# End losses in the energy of rod deposition

A polysilicon rod of radius $r$, length $L$ and density $d$ is heated by a current and thickens at the radial rate $G$. Its surface loses the heat flux $q$. We take a steady temperature, uniform over each cross-section, and neglect reaction heat. The specific energy $e$ is the electrical power $P$ divided by the mass deposition rate $\dot m$, at an instant when the radius is uniform.

## Where the assumption enters

Without end losses the rod has one temperature $T_0$, at which $q=q_0$ and $G=G_0$. Then

$$P=2\pi rLq_0,\qquad \dot m=2\pi rL\,d\,G_0,\qquad e_0=\frac{q_0}{d\,G_0}.$$

At fixed $q_0$ and $G_0$, this is independent of $r$ and $L$. The assumption entered twice: all heat leaves through the side, and the whole side grows equally fast.

## Dropping it

Let contacts hold both ends at $T_0-\theta_e$. Keep the current fixed, and take the resistivity and the thermal conductivity $k$ as constant.

**Predict: does $P$ rise?**

It does not, because current and resistance are unchanged. The Joule heat per length remains $2\pi rq_0$, so at distance $z$ from an end

$$k\pi r^2\,T''(z)+2\pi r\,[q_0-q(T)]=0.$$

Put $\theta=T_0-T$ and linearise, $q=q_0-s\theta$, where $s$ is the slope of $q(T)$ at $T_0$. This gives $\theta''=\theta/\lambda^2$. For $L\gg\lambda$ we treat each end separately:

$$\theta=\theta_e\exp(-z/\lambda),\qquad \lambda=\sqrt{\frac{kr}{2s}}.$$

Each contact draws $k\pi r^2\theta_e/\lambda$. This equals $2\pi rs\theta_e\lambda$, the surface loss saved by the cooler end zone.

**Predict: how can $e$ change at constant power?**

The cool zones deposit less. Assume the growth law $G=G_0\exp(-\theta/\Theta)$, with a constant temperature scale $\Theta$. Substituting $u=\theta/\Theta$, so that $\mathrm dz=-\lambda\,\mathrm du/u$, gives the growing length lost at each end:

$$\ell=\int_0^\infty\left(1-\frac{G}{G_0}\right)\mathrm dz=\lambda F,\qquad F=\int_0^{\theta_e/\Theta}\frac{1-\exp(-u)}{u}\,\mathrm du.$$

Thus $L-2\ell$ replaces $L$ in $\dot m$. To first order in $\ell/L$,

$$e=\frac{e_0}{1-2\ell/L}\approx e_0(1+\delta),\qquad \boxed{\delta=\frac{2F}{L}\sqrt{\frac{kr}{2s}}}$$

The geometry returns as $\sqrt r/L$.

## Size for a model rod

For a grey rod of emissivity $\varepsilon$, with black walls and gas both at $T_w$,

$$q=\varepsilon\sigma(T^4-T_w^4)+h(T-T_w),$$

where $\sigma$ is the Stefan–Boltzmann constant. The constant coefficient $h$ is set so that convection adds a third to the radiative flux $q_r$ at $T_0$:

$$q_0=\tfrac43q_r,\qquad s=4\varepsilon\sigma T_0^3+\frac{q_r}{3(T_0-T_w)}.$$

Assume these parameters for a model rod:

- Geometry: $r$ = 1 cm, $L$ = 2 m.
- Material: $d$ = 2300 kg/m³, $k$ = 25 W/(m K), $\varepsilon$ = 0.7.
- Temperatures: $T_0$ = 1400 K, $T_w$ = 400 K, $\theta_e$ = 200 K.
- Growth: $G_0$ = 150 nm/s, $\Theta$ = 100 K.

The model gives $q_0$ = 202 kW/m² and $e_0$ = 585 MJ/kg. With $s$ = 486 W/(m² K), $\lambda$ = 1.60 cm and $F$ = 1.32, the correction is **$\delta$ = 2.12 %**, or 12.4 MJ/kg.

**Predict: at the same $T_0$ and $G_0$, does convection raise or lower $\delta$?**

It lowers it. Convection raises $e_0$ by a third, but it also raises $s$ by 11.6 %, which shortens the cool zones. With radiation alone, $\delta$ would be 2.23 %.

The radius $r$ is varied in the plot of $\delta$, for the model length $L$ = 2 m and for half that length, with the material, the temperatures and the growth law held fixed. The correction grows as $\sqrt r$ as the rod thickens, and it doubles when the length is halved. At every radius and for both lengths, convection lowers $\delta$ by only 5.3 % of its value for radiation alone.

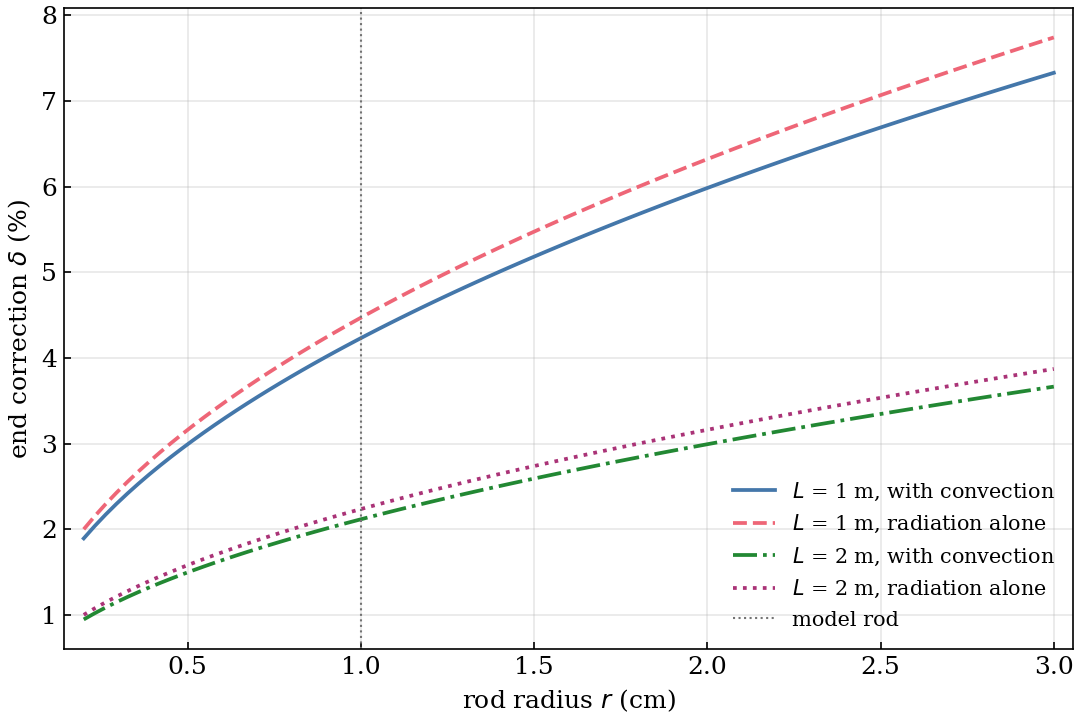

